Dear colleague,

The thermopower of a film that conducts by variable-range hopping tells you how steeply the density of localized states rises or falls at the Fermi level. Here is that inference as a problem with numbers, followed by the solution with its derivation.

## The problem

A model film of amorphous InGaZnO is in the hopping regime. Its readings are made up for the exercise, so the results belong to the model.

- The film is 200 nm thick. The localized states have an assumed decay length $\xi$ of 1 nm, defined by wave functions that fall off as $e^{-r/\xi}$.
- At one and the same small voltage the film carries 1.0 nA at $T_1$ = 20 K and 80 nA at $T_2$ = 80 K. Contact resistance is taken as zero.
- At $T_m$ = 40 K the thermopower is −30 µV/K.
- In a further run one end of the film is held at $T_c$ = 30 K and the other at $T_h$ = 50 K, with no current flowing. The thermopower of the leads is taken as zero.

Find

1. the Mott temperature $T_0$, and the current to expect at $T_m$;
2. the half-width $W$ of the energy band in which hopping takes place, and whether the film counts as three-dimensional;
3. the logarithmic slope $\gamma = d\ln g/dE$ of the density of states at the Fermi level;
4. the thermopower at $T_1$ and $T_2$;
5. the open-circuit voltage of the further run.

## Conventions and premises

The elementary charge $e$ is positive, so an electron carries $-e$. Energies are counted from the Fermi level, $\varepsilon = E - E_F$, where $E_F$ is the chemical potential at the temperature in question. The density of states $g$ is a number per energy and volume. The thermopower is defined at zero current by

$$V_h - V_c = -\int_{T_c}^{T_h} S\,dT .$$

The premises are these:

- The states are placed at random, with energies independent of position. Interactions between electrons are left out, so there is no Coulomb gap.
- Near the Fermi level $g(\varepsilon) = g_0(1+\gamma\varepsilon)$, with $|\gamma| W$ small and $\gamma$ the same at all temperatures of the problem.
- There is no magnetic field and no phonon drag.
- Every state inside the hopping band takes an equal share of the current, and states outside take none. This is the uniform weighting.

## Step 1: the hopping band

Take two states at distance $r$ with energies $\varepsilon_1$ and $\varepsilon_2$. In the Miller–Abrahams model, for energies large compared with $kT$, the conductance between them is proportional to $e^{-\eta_{12}}$ with

$$\eta_{12} = \frac{2r}{\xi} + \frac{|\varepsilon_1|+|\varepsilon_2|+|\varepsilon_1-\varepsilon_2|}{2kT}.$$

The energy term simplifies. If the two energies have the same sign, half the sum of the three moduli is the larger of $|\varepsilon_1|$ and $|\varepsilon_2|$. If they have opposite signs, it is $|\varepsilon_1-\varepsilon_2|$. In both cases

$$\tfrac12\left(|\varepsilon_1|+|\varepsilon_2|+|\varepsilon_1-\varepsilon_2|\right)=\max\left(|\varepsilon_1|,|\varepsilon_2|,|\varepsilon_1-\varepsilon_2|\right).$$

Now admit the links in order of rising $\eta_{12}$. At some critical value $\eta_c$ the admitted links first connect one end of the film to the other. The percolation premise is that this value sets the conductivity, $\sigma = \sigma_0 e^{-\eta_c}$, with $\sigma_0$ independent of temperature.

An admitted link has $\eta_{12}\le\eta_c$. Since neither term of $\eta_{12}$ is negative, each of them is at most $\eta_c$, which gives two bounds:

$$|\varepsilon| \le W = kT\eta_c, \qquad r \le r_m = \tfrac12\,\xi\,\eta_c .$$

The first bound defines the hopping band.

To find $\eta_c$, measure energies in units of $W$ and distances in units of $r_m$. With $x=\varepsilon/W$ and $s=r/r_m$, the condition for a link reads

$$s+\max(|x_1|,|x_2|,|x_1-x_2|)\le 1 ,$$

which contains no parameter. What remains is the density of states in scaled units, $g_0 W r_m^3$. The connection across the film therefore sets in at a fixed pure number $N_c$:

$$g_0\,(kT\eta_c)\left(\frac{\xi\eta_c}{2}\right)^3 = N_c .$$

Solving for $\eta_c$ gives

$$\eta_c=\left(\frac{T_0}{T}\right)^{1/4},\qquad T_0=\frac{8N_c}{k\,g_0\,\xi^3},\qquad W = k\,(T_0T^3)^{1/4}.$$

The slope $\gamma$ does not enter at first order. Reversing the sign of all energies leaves every $\eta_{12}$ unchanged and turns $\gamma$ into $-\gamma$. Hence $\eta_c$ is an even function of $\gamma$, and its expansion in $\gamma$ has no linear term.

## Step 2: from the heat carried to the thermopower

Let electrons flow at a uniform temperature with particle flux $J$. The electric current density is $-eJ$. Each electron carries the heat $\varepsilon$, its energy above the chemical potential, so the heat current density is $\langle\varepsilon\rangle J$. The Peltier coefficient is the ratio of the heat current to the electric current, $\Pi=-\langle\varepsilon\rangle/e$. Without a magnetic field the Kelvin relation $\Pi = TS$ holds, and

$$S=-\frac{\langle\varepsilon\rangle}{eT}.$$

With uniform weighting, the share of the current at energy $\varepsilon$ is proportional to the number of states there:

$$\langle\varepsilon\rangle=\frac{\int_{-W}^{W}\varepsilon\,g_0(1+\gamma\varepsilon)\,d\varepsilon}{\int_{-W}^{W}g_0(1+\gamma\varepsilon)\,d\varepsilon}
=\frac{\tfrac23\,g_0\gamma W^3}{2g_0W}=\frac{\gamma W^2}{3}.$$

The constant part of $g$ cancels from the numerator, because states above and below the Fermi level carry opposite heat. The slope alone leaves a remainder.

Insert $W^2=k^2(T_0T^3)^{1/2}$ and divide by $eT$:

$$\boxed{S=-\frac{k^2}{3e}\,(T_0T)^{1/2}\left.\frac{d\ln g}{dE}\right|_{E_F}}$$

The units agree: $k^2(T_0T)^{1/2}$ is in J²/K, the slope is in 1/J, and J/K divided by C is V/K. The sign agrees as well. If $g$ rises with energy, more current flows above the Fermi level than below it, the electrons carry positive heat, and $S$ is negative.

## Step 3: the numbers

**1. Mott temperature.** At fixed voltage the current is proportional to $\sigma$, so

$$\ln\frac{I_2}{I_1}=\left(\frac{T_0}{T_1}\right)^{1/4}-\left(\frac{T_0}{T_2}\right)^{1/4}
=\eta_c(T_1)\left[1-\left(\frac{T_1}{T_2}\right)^{1/4}\right].$$

The left side is 4.38 and the bracket is 0.293. This gives $\eta_c(T_1)$ = 15.0, and $T_0=T_1\,\eta_c(T_1)^4$ is 1.00 × 10⁶ K.

At $T_m$ the exponent is $\eta_c(T_m)$ = 12.6. The current to expect there is $I_1\exp[\eta_c(T_1)-\eta_c(T_m)]$, which is 10.8 nA.

This number lets you test the hopping law. A single activation energy fitted to the same two readings makes $\ln I$ linear in $1/T$, and the current at $T_m$ would be

$$I_1\exp\left[\ln\frac{I_2}{I_1}\;\frac{1/T_1-1/T_m}{1/T_1-1/T_2}\right],$$

or 18.6 nA. A third current reading at $T_m$ can thus tell the two laws apart.

**2. Hopping band.** At $T_m$ the thermal energy $kT_m$ is 3.45 meV. Multiplied by $\eta_c(T_m)$ it gives $W$ = 43.4 meV. The longest admitted hop is $r_m=\xi\eta_c/2$, which is 6.29 nm at this temperature. The table in part 4 lists the other temperatures.

The hops are longest at $T_1$, where $r_m$ is 7.48 nm. That is less than one twentieth of the film thickness of 200 nm, so the three-dimensional count of states in step 1 applies.

**3. Slope of the density of states.** Solve the boxed formula for the slope:

$$\gamma=-\frac{3eS(T_m)}{k^2(T_0T_m)^{1/2}}=\frac{3}{k(T_0T_m)^{1/2}}\cdot\frac{-S(T_m)}{k/e}.$$

Here $k/e$ is 86.2 µV/K, so the last fraction is the pure number 0.348. The energy $k(T_0T_m)^{1/2}$ is 0.546 eV. The slope is therefore

$\gamma$ = 1.91 per eV.

It is positive, so the density of states rises with energy at the Fermi level. Its reciprocal, the energy over which $g$ would grow by a factor $e^1$ at a constant logarithmic slope, is 522 meV.

**4. Thermopower at the other temperatures.** With $T_0$ and $\gamma$ fixed, the boxed formula gives the last column:

| $T$ (K) | $\eta_c$ | $W$ (meV) | $r_m$ (nm) | $S$ (µV/K) |
|---|---|---|---|---|
| 20 | 15.0 | 25.8 | 7.48 | −21.2 |
| 40 | 12.6 | 43.4 | 6.29 | −30 |
| 80 | 10.6 | 72.9 | 5.29 | −42.4 |

The middle entry returns the reading from which $\gamma$ was found. From the first row to the last the temperature rises by a factor of 4 and the thermopower by a factor of 2, as the square root demands.

**5. Open-circuit voltage.** Write the law as $S(T)=S(T_m)(T/T_m)^{1/2}$ and integrate it:

$$V_h-V_c=-\frac{2}{3}\,S(T_m)\,T_m\left[\left(\frac{T_h}{T_m}\right)^{3/2}-\left(\frac{T_c}{T_m}\right)^{3/2}\right].$$

The product $-S(T_m)T_m$ is 1.20 mV and the bracket is 0.748. The voltage is 0.598 mV, with the hot end positive.

## Step 4: how far the answers depend on the premises

**Slow variation.** The product $\gamma W$ is largest at $T_2$, where it is 0.140. To see what curvature of $g$ does, replace the straight line by the exponential $g=g_0e^{\gamma\varepsilon}$, which has the same logarithmic slope at the Fermi level, and keep $W$ fixed. The mean energy becomes

$$\langle\varepsilon\rangle=W\coth(\gamma W)-\frac1\gamma=\frac{\gamma W^2}{3}\left[1-\frac{(\gamma W)^2}{15}+\dots\right].$$

At $T_2$ the full expression lowers the magnitude of the thermopower by 0.13 percent.

**Weighting.** Suppose the states at the edge of the band take less of the current than those in the middle, with the weight $1-\varepsilon^2/W^2$. The same two integrals then give $\langle\varepsilon\rangle=\gamma W^2/5$. The factor 1/3 in the boxed formula becomes 1/5, and the slope inferred from the same reading grows by the factor 5/3, to 3.19 per eV. The temperature dependence stays, because it comes from $W^2/T$. Parts 4 and 5 are unchanged too, since they follow from the reading at $T_m$ and the square root alone.

**Errors in the current ratio.** Part 1 gives $T_0\propto[\ln(I_2/I_1)]^4$, and part 3 gives $\gamma\propto T_0^{-1/2}$. Hence

$$\gamma\propto\frac{S(T_m)}{[\ln(I_2/I_1)]^2}.$$

If the ratio $I_2/I_1$ is read 10 percent too high, the inferred slope comes out 4.2 percent too low. A relative error of the thermopower reading passes to $\gamma$ at full size.

**Dimension.** In a film much thinner than $r_m$ the states lie effectively in a plane. With $g_2$ the density of states per energy and area, the scaled density is $g_2Wr_m^2$. Setting it to a fixed number gives $\eta_c=(T_0'/T)^{1/3}$, with a constant $T_0'$ in place of $T_0$. The mean energy is still $\gamma W^2/3$, so

$$S=-\frac{k^2}{3e}\,T_0'^{\,2/3}\,T^{1/3}\,\gamma .$$

Between $T_1$ and $T_2$ the thermopower would then grow by a factor of 1.59 instead of 2. Thermopower readings at these two temperatures therefore test the three-dimensional law without any knowledge of $T_0$, $\gamma$ or the weighting factor.

The plot below shows the thermopower against temperature for the three-dimensional and the two-dimensional law, both fixed to the reading of −30 µV/K at $T_m$ = 40 K. The curves cross at this reading, so it cannot tell the two laws apart. Towards $T_2$ the three-dimensional law gives the larger magnitude, and towards $T_1$ the smaller.

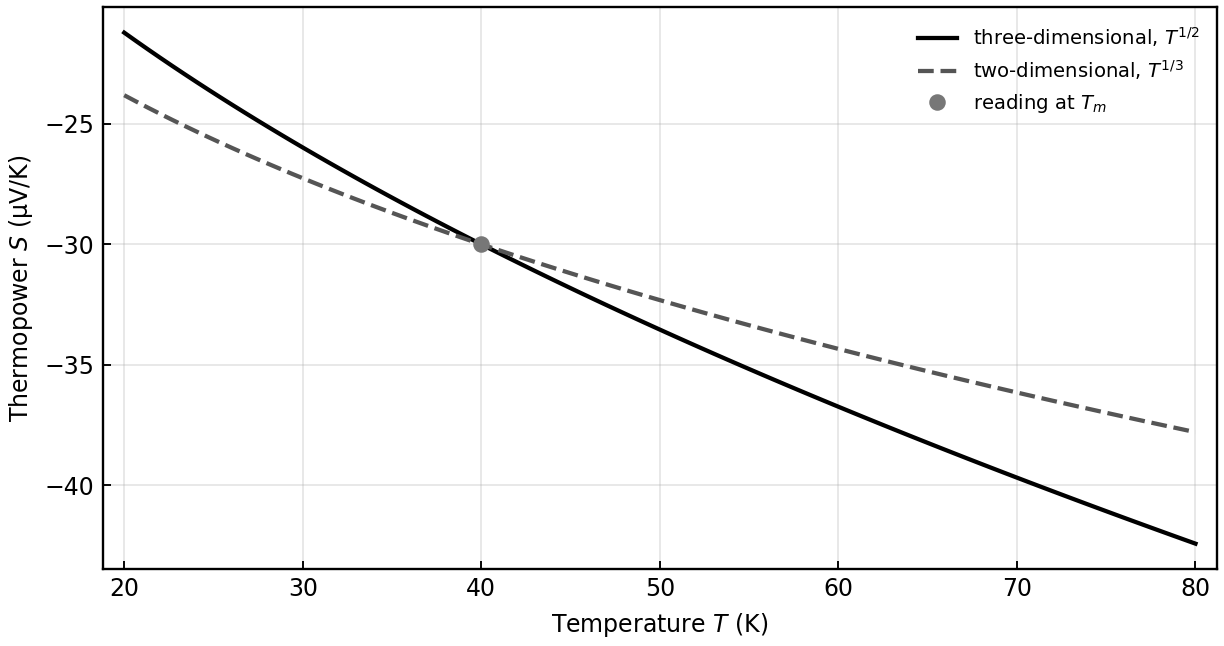

